\section*{Appendix: Nernstian control of the hole density in hydrogen-terminated diamond}

\subsection*{Model and conventions}

A hydrogen-terminated (100) diamond surface carries a water film in contact with humid air. Holes in the diamond, of number $p$ per area, face an excess of negative ions in the film. The elementary charge is $q>0$, electron energies increase upwards, and all chemical potentials are energies per particle. The acidity is $\mathrm{pH}=-\log_{10}a$, with $a$ the proton activity in the interior of the film. The derivation rests on these premises.

\begin{enumerate}
\item Diamond, film and gas have one temperature $T$, and electrons are in equilibrium between the diamond and a redox couple in the film. Apart from protons and electrons, the couple contains neutral species, each in equilibrium with a gas at fixed pressure.
\item The interior of the film is neutral and has a uniform electrostatic potential $\phi_w$. The excess ionic charge lies in a plane at the film's inner boundary.
\item The holes form a thin sheet at a fixed depth $b$ below the diamond surface. The diamond holds no other space charge, and the field beyond the sheet is zero.
\item Between the ionic plane and the diamond surface lies a gap of width $d$ and permittivity $\varepsilon_g$. The diamond has permittivity $\varepsilon_s$. Both media are linear.
\item The surface may carry a fixed charge $\sigma$ per area. Bond dipoles and oriented water molecules add a potential step $\Delta$. Neither $\sigma$ nor $\Delta$ depends on pH or on $p$.
\item The holes occupy one parabolic, spin-degenerate subband of in-plane mass $m$. Its edge lies at a fixed energy relative to the local electrostatic energy.
\end{enumerate}

The pH is varied through the ionic composition of the film, while the temperature, the gas pressures and the geometry stay fixed.

\subsection*{Electron level of the redox couple}

Write the couple as
\begin{equation}
\sum_i\nu_i A_i+m_H\,\mathrm{H}^{+}+n\,\mathrm{e}^{-}\rightleftharpoons 0 ,
\label{eq:couple}
\end{equation}
where $\nu_i$ is positive for a reactant and negative for a product. The species $A_i$ are neutral, so conservation of charge requires $m_H=n$: the couple takes up one proton per electron. For oxygen and water,
\begin{equation}
\mathrm{O_2}+4\,\mathrm{H^+}+4\,\mathrm{e^-}\rightleftharpoons 2\,\mathrm{H_2O},
\label{eq:oxygen}
\end{equation}
the coefficients are $n=4$, $\nu=1$ for oxygen and $\nu=-2$ for water.

A proton in the film has the electrochemical potential
\begin{equation}
\tilde\mu_H=\mu_H^{\circ}+kT\ln a+q\phi_w ,
\label{eq:proton}
\end{equation}
with a standard term $\mu_H^{\circ}$ that does not depend on composition. In equilibrium the electrochemical potential of the electrons in the couple equals the Fermi level $E_F$ of the diamond. The condition for reaction (\ref{eq:couple}) is therefore
\begin{equation}
\sum_i\nu_i\mu_i+n\tilde\mu_H+nE_F=0 .
\label{eq:equilibrium}
\end{equation}
Division by $n$, insertion of (\ref{eq:proton}) and the identity $\ln a=-(\ln 10)\,\mathrm{pH}$ give
\begin{equation}
E_F=\mu_c-q\phi_w+(\ln 10)\,kT\,\mathrm{pH},
\qquad
\mu_c=-\mu_H^{\circ}-\frac1n\sum_i\nu_i\mu_i .
\label{eq:fermi}
\end{equation}
The fixed gas pressures fix every $\mu_i$, and hence $\mu_c$. Measured from the electrostatic energy $-q\phi_w$ of an electron in the film, the Fermi level thus rises by $(\ln 10)kT$ per unit of pH. This is the Nernstian shift.

\subsection*{Potential between film and hole sheet}

Let $x$ point into the diamond, with the ionic plane at $x=-d$, the diamond surface at $x=0$ and the hole sheet at $x=b$. The displacement vanishes for $x>b$. Gauss's law, applied successively at the hole sheet and at the charged surface, gives
\begin{equation}
D(x)=
\begin{cases}
-qp, & 0<x<b,\\
-(qp+\sigma), & -d<x<0 .
\end{cases}
\label{eq:displacement}
\end{equation}
The displacement also vanishes in the film's interior, so the ionic plane carries the charge $-(qp+\sigma)$ per area, and the whole structure is neutral.

The potential difference follows from $\phi_h-\phi_w=\Delta-\int_{-d}^{b}(D/\varepsilon)\,dx$, where $\phi_h$ is the potential at the holes. With (\ref{eq:displacement}),
\begin{equation}
\phi_h-\phi_w=\Delta+\frac{\sigma d}{\varepsilon_g}+\frac{qp}{C_g},
\qquad
\frac1{C_g}=\frac d{\varepsilon_g}+\frac b{\varepsilon_s}.
\label{eq:gap}
\end{equation}
Here $C_g$ is the geometric capacitance per area. It covers the whole distance between the two mobile charges, including the part inside the diamond. A higher hole density raises the potential of the holes relative to the film.

\subsection*{Filling of the hole subband}

Let $E_1$ be the subband edge. States with in-plane wave number $k_\parallel$ have the energy $E=E_1-\hbar^2k_\parallel^2/2m$. With two spin states, the number of states per area inside a circle of radius $k_\parallel$ is $k_\parallel^2/2\pi$. In terms of the hole energy $\epsilon=E_1-E$ this number is $m\epsilon/\pi\hbar^2$, so the density of states is the constant
\begin{equation}
g=\frac{m}{\pi\hbar^2}.
\label{eq:dos}
\end{equation}
Define $\zeta=E_1-E_F$. A state is empty with probability $1/[1+e^{(E_F-E)/kT}]$, and $E_F-E=\epsilon-\zeta$. Hence
\begin{equation}
p=\int_0^\infty\frac{g\,d\epsilon}{1+e^{(\epsilon-\zeta)/kT}}
=p_T\ln\!\left(1+e^{\zeta/kT}\right),
\qquad p_T=gkT .
\label{eq:filling}
\end{equation}
The integral follows from the antiderivative $-gkT\ln[1+e^{-(\epsilon-\zeta)/kT}]$, which vanishes at the upper limit. Inversion gives
\begin{equation}
\zeta(p)=kT\ln\!\left(e^{p/p_T}-1\right).
\label{eq:zeta}
\end{equation}

The quantum capacitance per area is defined as $C_q=q^2\,dp/d\zeta$. Differentiating (\ref{eq:filling}) and eliminating $\zeta$ with $1+e^{\zeta/kT}=e^{p/p_T}$ yields
\begin{equation}
C_q=\frac{q^2g}{1+e^{-\zeta/kT}}
=q^2g\left(1-e^{-p/p_T}\right).
\label{eq:quantum}
\end{equation}
It is positive at every positive hole density and increases with $p$.

\subsection*{Balance of energies}

By premise 6, $E_1=-q\phi_h-W$ with a constant $W$. Subtracting (\ref{eq:fermi}) gives
\begin{equation}
\zeta=-W-\mu_c-q(\phi_h-\phi_w)-(\ln 10)\,kT\,\mathrm{pH}.
\label{eq:subtract}
\end{equation}
The potential difference (\ref{eq:gap}) turns this into an equation for the hole density,
\begin{equation}
\frac{q^2p}{C_g}+\zeta(p)=K-(\ln 10)\,kT\,\mathrm{pH},
\qquad
K=-W-\mu_c-q\Delta-\frac{q\sigma d}{\varepsilon_g}.
\label{eq:balance}
\end{equation}
All terms in $K$ are independent of pH under the stated premises.

The left side increases strictly with $p$. By (\ref{eq:zeta}), it tends to $-\infty$ as $p\to0$ and to $+\infty$ as $p\to\infty$. Equation (\ref{eq:balance}) therefore has one positive solution $p$ for each pH. Since the derivative of the left side is positive, this solution is a differentiable function of pH.

\subsection*{Response to pH}

Differentiate (\ref{eq:balance}) with respect to pH and use $d\zeta/dp=q^2/C_q$:
\begin{equation}
\left(\frac{q^2}{C_g}+\frac{q^2}{C_q}\right)\frac{dp}{d\,\mathrm{pH}}
=-(\ln 10)\,kT .
\label{eq:differentiated}
\end{equation}
With the series capacitance $C$ defined by the sum of the inverse capacitances, the result is
\begin{equation}
\boxed{\;
\frac{dp}{d\,\mathrm{pH}}=-(\ln 10)\,\frac{kT\,C}{q^2},
\qquad
\frac1C=\frac1{C_g}+\frac1{C_q}.
\;}
\label{eq:result}
\end{equation}
The sign is negative because a rise in pH raises the electron level of the couple. Electrons then pass into the diamond and fill holes.

The Nernstian shift divides between the two capacitances. Per unit of pH, the electrostatic energy $q(\phi_h-\phi_w)$ and the filling energy $\zeta$ change by
\begin{equation}
\frac{q^2}{C_g}\frac{dp}{d\,\mathrm{pH}}=-(\ln 10)\,kT\,\frac{C}{C_g},
\qquad
\frac{d\zeta}{d\,\mathrm{pH}}=-(\ln 10)\,kT\,\frac{C}{C_q}.
\label{eq:shares}
\end{equation}
The fractions $C/C_g$ and $C/C_q$ add up to one, and the smaller capacitance takes the larger share.

\subsection*{Dependence on hole density}

Introduce the dimensionless ratio $\lambda=q^2g/C_g$. Equations (\ref{eq:quantum}) and (\ref{eq:result}) then give
\begin{equation}
\frac{dp}{d\,\mathrm{pH}}
=-\frac{(\ln 10)\,p_T}{\lambda+\left(1-e^{-p/p_T}\right)^{-1}} .
\label{eq:explicit}
\end{equation}
The magnitude of the response increases with $p$. Since $p$ falls as pH rises, the magnitude decreases towards higher pH.

At low density, $1-e^{-p/p_T}\to p/p_T$, and the second term in the denominator grows without bound. Consequently,
\begin{equation}
\frac{d\log_{10}p}{d\,\mathrm{pH}}\to-1
\qquad (p\to0).
\label{eq:low}
\end{equation}
In this limit the hole density is proportional to the proton activity. At high density the exponential vanishes, and
\begin{equation}
\frac{dp}{d\,\mathrm{pH}}\to-\frac{(\ln 10)\,p_T}{1+\lambda}
\qquad (p/p_T\to\infty),
\label{eq:high}
\end{equation}
so that $p$ becomes linear in pH.

The two limits also bound the response at any density. The inequalities $1-e^{-u}<u$ and $1-e^{-u}<1$ hold for $u>0$, and with $\lambda>0$ they give
\begin{equation}
\left|\frac{dp}{d\,\mathrm{pH}}\right|<(\ln 10)\,p,
\qquad
\left|\frac{dp}{d\,\mathrm{pH}}\right|<\frac{(\ln 10)\,p_T}{1+\lambda}.
\label{eq:bounds}
\end{equation}

\subsection*{Finite change of pH}

Let the densities be $p_a$ and $p_b$ at the values $\mathrm{pH}_a$ and $\mathrm{pH}_b$. Subtracting the two balances (\ref{eq:balance}) removes $K$. Division by $kT$ and use of (\ref{eq:zeta}) give
\begin{equation}
(\ln 10)(\mathrm{pH}_b-\mathrm{pH}_a)
=\lambda\,\frac{p_a-p_b}{p_T}
+\ln\frac{e^{p_a/p_T}-1}{e^{p_b/p_T}-1}.
\label{eq:finite}
\end{equation}
One known density thus determines the density at any other pH. The work function of the couple, the surface dipole and the fixed charge need not be known separately, because their effect is contained in $p_a$.

\subsection*{Role of the fixed gas pressures and surface charge}

For the couple (\ref{eq:oxygen}), $\mu_c$ contains the term $-\mu_{\mathrm{O_2}}/4$. If oxygen is an ideal gas of pressure $P$, its chemical potential rises by $(\ln 10)kT$ per decade of $P$. At fixed pH and fixed water-vapour pressure, differentiation of (\ref{eq:balance}) gives
\begin{equation}
\frac{\partial p}{\partial\log_{10}P}
=+\frac{(\ln 10)\,kT\,C}{4q^2}.
\label{eq:oxygenpressure}
\end{equation}
A tenfold increase in oxygen pressure therefore shifts the electron level by as much as a decrease of pH by one quarter. A pH response measured while $P$ varies would contain both contributions, which is why (\ref{eq:result}) requires fixed pressures.

The constancy of $\sigma$ enters in the same way. If surface groups exchange protons with the film, $\sigma$ depends on pH, and the derivative of $K$ adds a term:
\begin{equation}
\frac{dp}{d\,\mathrm{pH}}
=-\frac{C}{q^2}\left[(\ln 10)\,kT
+\frac{qd}{\varepsilon_g}\frac{d\sigma}{d\,\mathrm{pH}}\right].
\label{eq:groups}
\end{equation}
Loss of protons from such groups makes $d\sigma/d\,\mathrm{pH}$ negative and opposes the Nernstian term. The response vanishes when $d\sigma/d\,\mathrm{pH}=-(\ln 10)kT\varepsilon_g/(qd)$. Equation (\ref{eq:result}) is recovered for constant $\sigma$.

\subsection*{Numerical illustration}

Consider the diamond surface under a humid-air water film at 300~K, with the oxygen and water-vapour pressures held fixed. The film changes from pH 6 to pH 7. The static relative permittivity of diamond is 5.7 (compiled value, Ioffe Institute). The other parameters are assumed: a gap of width 0.5~nm and relative permittivity 2, a hole depth of 1~nm, an in-plane hole mass of 0.6 free-electron masses, and an initial hole density of 0.05~nm$^{-2}$. The results are those of this model.

Equation (\ref{eq:gap}) gives $C_g=$ 0.0208~F\,m$^{-2}$. The thermal density is $p_T=$ 0.0648~nm$^{-2}$, and (\ref{eq:quantum}) gives $C_q=$ 0.216~F\,m$^{-2}$ at the initial density. The series capacitance is $C=$ 0.0190~F\,m$^{-2}$. With $(\ln 10)kT/q=$ 59.5~mV, the initial response from (\ref{eq:result}) is a fall in hole density of 0.007053~nm$^{-2}$ per unit of pH.

The two bounds in (\ref{eq:bounds}) are plotted with the full response (\ref{eq:explicit}) against the hole density, at 300~K and with the geometry, permittivities and hole mass given above. The response follows the bound proportional to $p$ at low density and levels off towards the constant bound at high density. The bounds cross at $p=p_T/(1+\lambda)=$ 0.00319~nm$^{-2}$, well below the initial density of 0.05~nm$^{-2}$, where the response is already close to its upper limit.

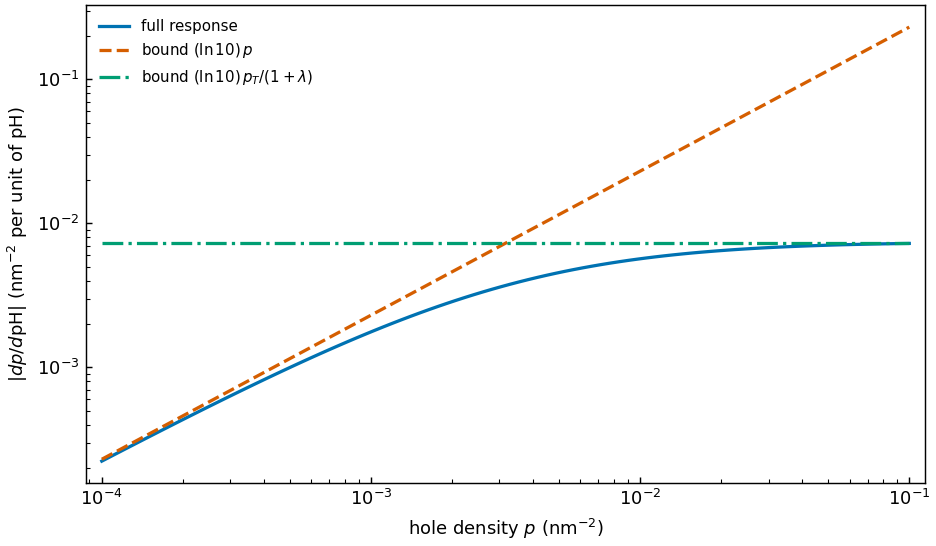

For the full step, the root of (\ref{eq:finite}) is $p_b=$ 0.0430~nm$^{-2}$. The density has fallen by 0.007021~nm$^{-2}$, less than the initial slope predicts, because the response weakens as the holes are depleted. Of the Nernstian shift, 54.0~mV appears as a change of the potential difference between the film and the hole sheet and 5.48~mV as a change of subband filling. The electrostatic part takes the larger share because $C_g<C_q$. The step in pH thus lowers the hole density by 14.0~per cent.